# Liquidus and eutectic of a contact metal and a semiconductor

I want the melting diagram of a layer made of a contact metal A and a semiconductor B. The two mix as a liquid and crystallise as separate pure solids. First I derive the liquidus of each component from its melting data. Then I find the temperature at which both liquidus curves meet, and I check with the convex hull of the Gibbs energies that this meeting point is the lowest temperature at which liquid is stable.

## 1. Premises and conventions

The index $i$ stands for A or B. Mole fractions in the liquid are $x_A$ and $x_B$, with $x_A+x_B=1$. Temperatures are absolute, energies are molar, and "fusion" means liquid minus solid. I use these premises:

1. The pressure is fixed and uniform, and so is the temperature at equilibrium. Interfaces and elastic stress contribute nothing to the Gibbs energy.
2. The possible phases are pure solid A, pure solid B and one liquid containing both. Each solid has one crystal structure, and there is no compound.
3. The chemical potential of $i$ in the liquid is
$$\mu_i^{l}=\mu_i^{l,*}(T)+RT\ln a_i ,$$
where $\mu_i^{l,*}$ belongs to the pure liquid $i$ at the same temperature and pressure. Below the melting point this reference liquid is supercooled.
4. Pure $i$ melts at $T_i$ with enthalpy of fusion $H_i>0$. The heat capacity difference $C_i=C_{p,i}^{l}-C_{p,i}^{s}$ is constant from a lower temperature $T_1$ up to $T_i$.
5. From section 4 on, the liquid is ideal: $a_i=x_i$ at every composition.

## 2. Gibbs energy of fusion away from the melting point

At constant pressure, the enthalpy of fusion changes with temperature at the rate $C_i$. Integrating from $T_i$ to $T$ gives
$$h_i(T)=H_i+C_i(T-T_i).$$

At $T_i$ the pure solid and the pure liquid are in equilibrium, so the Gibbs energy of fusion vanishes there. The entropy of fusion at $T_i$ is therefore $H_i/T_i$. Away from $T_i$ it changes at the rate $C_i/T$, so
$$s_i(T)=\frac{H_i}{T_i}+C_i\ln\frac{T}{T_i}.$$

I combine the two into $g_i=h_i-Ts_i$:
$$g_i(T)=H_i\left(1-\frac{T}{T_i}\right)+C_i\left[T-T_i-T\ln\frac{T}{T_i}\right].$$

By definition this is also $g_i=\mu_i^{l,*}-\mu_i^{s}$, where $\mu_i^s$ is the chemical potential of the pure solid.

## 3. Activity in a liquid saturated with a pure solid

When solid $i$ coexists with the liquid, $i$ has the same chemical potential in both:
$$\mu_i^{s}=\mu_i^{l,*}+RT\ln a_i .$$

The solid is pure, so no composition term appears on the left. Rearranging gives $RT\ln a_i=-g_i$. I insert $g_i$ and divide by $RT$:
$$\ln a_i=-\frac{H_i}{R}\left(\frac1T-\frac1{T_i}\right)-\frac{C_i}{R}\left[1-\frac{T_i}{T}-\ln\frac{T}{T_i}\right].$$

In the last term I take the minus sign inside the bracket and use $\ln(T/T_i)=-\ln(T_i/T)$. This gives the Schroeder–van Laar equation:
$$\boxed{\;\ln a_i=-\frac{H_i}{R}\left(\frac1T-\frac1{T_i}\right)+\frac{C_i}{R}\left[\frac{T_i}{T}-1-\ln\frac{T_i}{T}\right]\;}$$

The right-hand side depends on temperature and on the data of component $i$ alone. I name its exponential
$$X_i(T)=e^{-g_i(T)/RT}.$$

With $u_i=T_i/T$ the same equation reads
$$\ln X_i=-\frac{H_i}{RT_i}(u_i-1)+\frac{C_i}{R}\,(u_i-1-\ln u_i),$$
which is the form I use for the numbers.

**A second route to the same formula.** Differentiating $g_i$ gives $dg_i/dT=-s_i$. Hence
$$\frac{d}{dT}\left(\frac{g_i}{T}\right)=-\frac{s_i}{T}-\frac{g_i}{T^2}=-\frac{h_i}{T^2},
\qquad
\frac{d\ln X_i}{dT}=\frac{h_i(T)}{RT^2}.$$

Since $X_i(T_i)=1$, integrating the last expression from $T_i$ to $T$ must return the boxed equation. The integrand splits into $(H_i-C_iT_i)/(RT^2)$ and $C_i/(RT)$, so
$$\ln X_i=-\frac{H_i-C_iT_i}{R}\left(\frac1T-\frac1{T_i}\right)+\frac{C_i}{R}\ln\frac{T}{T_i}.$$
The part with $C_iT_i$ equals $(C_i/R)(T_i/T-1)$, and the two routes agree.

**Sign of the heat capacity term.** The function $u-1-\ln u$ is zero at $u=1$ and has the derivative $1-1/u$, which is positive for $u>1$. Below $T_i$ the bracket is therefore positive. A positive $C_i$ raises $X_i$ there, and a negative one lowers it.

## 4. The liquidus of an ideal liquid

With premise 5, the liquid in equilibrium with solid $i$ has the composition
$$x_i=X_i(T),\qquad T\le T_i .$$

I now require $h_i(T)>0$ from $T_1$ to $T_i$. Then $X_i$ rises strictly with temperature and reaches 1 at $T_i$. Each liquidus thus starts at the melting point of its pure component and falls as the other component is added. Its slope follows from the derivative of $\ln X_i$:
$$\frac{dT}{dx_i}=\frac{RT^2}{x_i\,h_i(T)},
\qquad
\left.\frac{dT}{dx_i}\right|_{x_i=1}=\frac{RT_i^2}{H_i}.$$

The heat capacity difference drops out of the initial slope, because $h_i(T_i)=H_i$.

## 5. Where the two curves meet

At a eutectic point, one liquid coexists with both solids. Its composition must satisfy $x_A=X_A(T)$ and $x_B=X_B(T)$ at the same temperature. The two fractions belong to one liquid, so they add up to one:
$$\boxed{\;X_A(T_E)+X_B(T_E)=1\;}$$

Ideality enters here: for a general liquid, $X_A$ and $X_B$ are activities, and premises 1 to 4 do not make their sum equal to one.

**Existence and uniqueness.** Let $\Sigma(T)=X_A(T)+X_B(T)$, and let $T_{\rm low}$ be the smaller of the two melting temperatures. At $T_{\rm low}$ one term equals 1 and the other is positive, so $\Sigma(T_{\rm low})>1$. Suppose that $\Sigma(T_1)<1$ at the lower end of the range. Since $\Sigma$ is continuous, it equals 1 somewhere between $T_1$ and $T_{\rm low}$. Since it rises strictly, it does so once. This fixes $T_E$, and it shows that $T_E$ lies below both melting temperatures.

## 6. Check with the convex hull

The crossing shows that three phases can coexist. I still have to show which phases have the lowest Gibbs energy on either side of $T_E$.

**The liquid relative to the solids.** I measure the molar Gibbs energy of the liquid from that of the two pure solids in the same overall proportion. On this scale both solids lie at zero, and every mixture of the two solids does too. The liquid lies at
$$D=x_Ag_A+x_Bg_B+RT(x_A\ln x_A+x_B\ln x_B).$$

Because $g_i=-RT\ln X_i$, this becomes
$$D=RT\left[x_A\ln\frac{x_A}{X_A}+x_B\ln\frac{x_B}{X_B}\right],$$
where $0\ln 0$ is taken as its limit, zero.

**The lowest point of the liquid curve.** I define $y_i=X_i/\Sigma$, so that $y_A+y_B=1$. Substituting $X_i=\Sigma y_i$ gives
$$D=RT\left[x_A\ln\frac{x_A}{y_A}+x_B\ln\frac{x_B}{y_B}\right]-RT\ln\Sigma .$$

For positive $z$, $\ln z\le z-1$, with equality at $z=1$. For positive $x_A$ and $x_B$ I apply this to $z=y_i/x_i$:
$$\sum_i x_i\ln\frac{x_i}{y_i}\;\ge\;-\sum_i x_i\left(\frac{y_i}{x_i}-1\right)=0 .$$

At a pure end the left-hand sum is $-\ln y_i$, which is positive. The sum therefore vanishes at $x_i=y_i$ and is positive at every other composition. The minimum is
$$D_{\min}=-RT\ln\Sigma(T)\quad\text{at}\quad x_i=\frac{X_i}{\Sigma}.$$

Three cases follow:

- For $T_1\le T<T_E$, $\Sigma<1$ and $D$ is positive at every composition. The two pure solids are stable.
- At $T=T_E$, $\Sigma=1$ and the liquid curve touches the line of the solids at $x_i=X_i(T_E)$. Three phases coexist.
- For $T>T_E$ up to $T_{\rm low}$, $\Sigma>1$ and part of the liquid curve lies below the line of the solids.

**The hull above the eutectic.** With $x_B=1-x_A$, the first two derivatives of $D$ are
$$\frac{dD}{dx_A}=RT\left[\ln\frac{x_A}{X_A}-\ln\frac{x_B}{X_B}\right],
\qquad
\frac{d^2D}{dx_A^2}=\frac{RT}{x_Ax_B}>0 .$$

The liquid curve is strictly convex. Its tangent at $x_A$, extended to the pure A side, reaches the height
$$D+x_B\frac{dD}{dx_A}=RT\ln\frac{x_A}{X_A}.$$

This height equals that of solid A, namely zero, when $x_A=X_A$. The common tangent from solid A therefore touches the liquid curve at the A liquidus. By the same argument with the labels exchanged, the tangent from solid B touches it at $x_B=X_B$.

For $T_E<T<T_{\rm low}$, $\Sigma>1$ means $1-X_B<X_A$. The two contact points are thus in the right order along the composition axis. I join the tangent from solid B, the liquid curve between the contact points, and the tangent to solid A. The slope of this composite never decreases from left to right, so the composite is convex. It lies on or below the liquid curve, because tangents to a convex curve do, and it passes through both solid points. A mixture of phases has a weighted average of their energies, which cannot lie below a convex function that bounds each phase from below. The composite is therefore the lower convex hull. The liquid is the single stable phase for
$$1-X_B(T)\le x_A\le X_A(T).$$

**Between the two melting temperatures.** Here the lower-melting component has $g_i<0$, so its solid lies above its own pure liquid. The hull then consists of the tangent from the higher-melting solid and the liquid curve from the contact point to the pure liquid of the other component. One liquidus remains, and it has the same formula.

## 7. Amount of liquid during equilibrium cooling

Let the layer have the overall fraction $z_B$ of B, with $X_B(T_E)<z_B<1$. On cooling, B begins to crystallise at the temperature $T_L$ where $X_B(T_L)=z_B$. Between $T_L$ and $T_E$, all of A is still in the liquid. If $f$ is the fraction of the total amount that is liquid, the balance of A reads
$$f\,[1-X_B(T)]=1-z_B .$$

At $T_E$, before any A has crystallised, $1-X_B=X_A$, and so
$$f_E=\frac{1-z_B}{X_A(T_E)}.$$

Withdrawing heat at $T_E$ then turns this liquid into the two solids, which are the stable phases below $T_E$.

## 8. Numbers for a model contact layer

The components are a model metal A and a model semiconductor B. All the melting data in this table are assumed parameters:

| | $T_i$ (K) | $H_i$ (kJ/mol) | $C_i$ (J/(mol K)) |
|---|---|---|---|
| metal A | 900 | 10 | 2 |
| semiconductor B | 1400 | 40 | 4 |

I also assume that both $C_i$ are constant down to $T_1=$ 500 K. Over this range $h_A$ and $h_B$ stay positive. At $T_1$ the sum $\Sigma$ is 0.364, which is below one, so the conditions of section 5 are met.

Solving $X_A+X_B=1$ gives
$$T_E=831.7\ \text{K},\qquad x_A=0.897,\qquad x_B=0.103.$$

One temperature on each side shows the hull condition at work:

| $T$ (K) | $X_A$ | $X_B$ | $\Sigma$ | $D_{\min}$ (J/mol) |
|---|---|---|---|---|
| 780 | 0.816 | 0.0720 | 0.888 | 768 |
| 831.7 | 0.897 | 0.103 | 1 | 0 |
| 860 | 0.940 | 0.124 | 1.06 | −441 |

At 780 K the minimum is positive, and the layer is solid at every composition. At 860 K it is negative, and the layer is fully liquid for $x_B$ between 0.0600 and 0.124.

Setting both $C_i$ to zero moves the eutectic up by 3.8 K. The direction agrees with section 3: positive $C_i$ raise both $X_i$, so their sum reaches one at a lower temperature.

Finally, I take a layer with $z_B=$ 0.3. On cooling, the semiconductor starts to crystallise at $T_L=$ 1031 K. When the layer reaches $T_E$, the liquid fraction is $f_E=$ 0.781, and this remaining liquid has the eutectic composition.

The mole fraction $x_B$ runs from pure metal to pure semiconductor in the figure, and the curve gives the liquidus temperature with the melting data of both components fixed at the values in the table. The liquidus falls from both melting points to a kink at $T_E=$ 831.7 K, where its two branches meet. The vertical line marks the layer with $z_B=$ 0.3, and it crosses the semiconductor branch at $T_L=$ 1031 K.

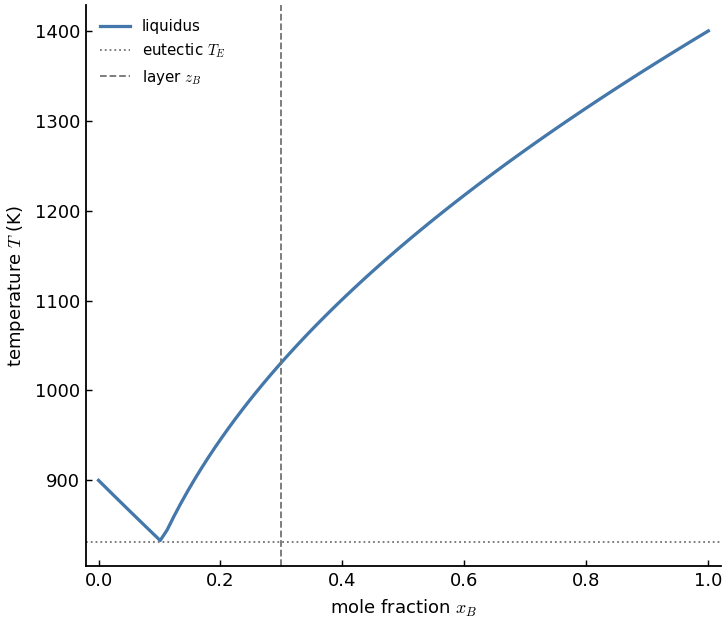

